# Range of a power law for the k-mesh error

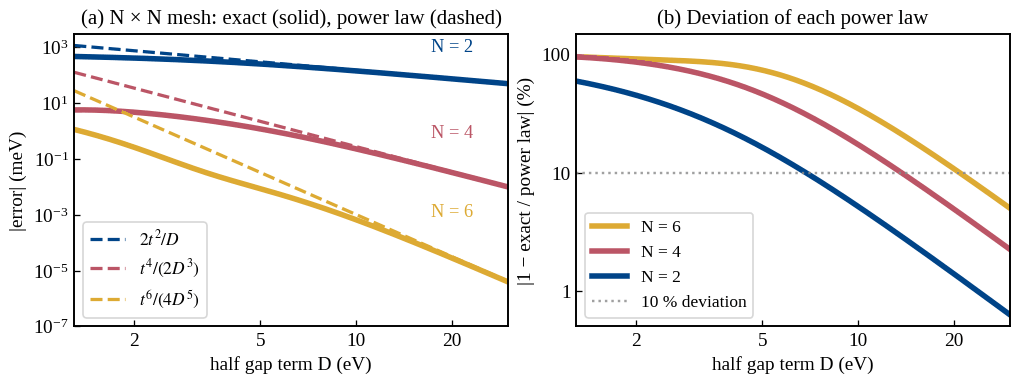

A model square-lattice insulator has the lower band $E=-\sqrt{D^2+x^2}$, where $x(\mathbf k)$ contains the nearest-neighbour coupling $t=0.86$ eV. The error is that of the band energy averaged over an unshifted $N\times N$ mesh, relative to a dense mesh.

**Exercise**

1. For each $N$, over what drawn range of $D$ is the power law good to 10 %?
2. For $N=4$ and $N=6$, can the law locate the $D$ at which the error is 1 meV, to that standard?
3. Explain the order of the ranges.

**Solution**

1. In panel (b), the curves meet the dotted line near $D=7$, 14 and 21 eV for $N=2$, 4 and 6. Each law holds from there to the plot's edge at 30 eV.

2. No. In panel (a), the solid curves pass 1 meV near 5.4 eV ($N=4$) and 1.3–1.4 eV ($N=6$). At these $D$, panel (b) gives deviations of about 40 % and over 90 %. Both laws become good only once the error is far below 1 meV.

3. Expand $E$ in powers of $x/D$. The mesh first fails at order $x^N$, which gives the power law. The next term is smaller by order $1/D^2$, but its coefficient relative to the first grows with $N$ here, so finer meshes need larger $D$.

Cost: a run of the calculation behind this needed 0.07 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
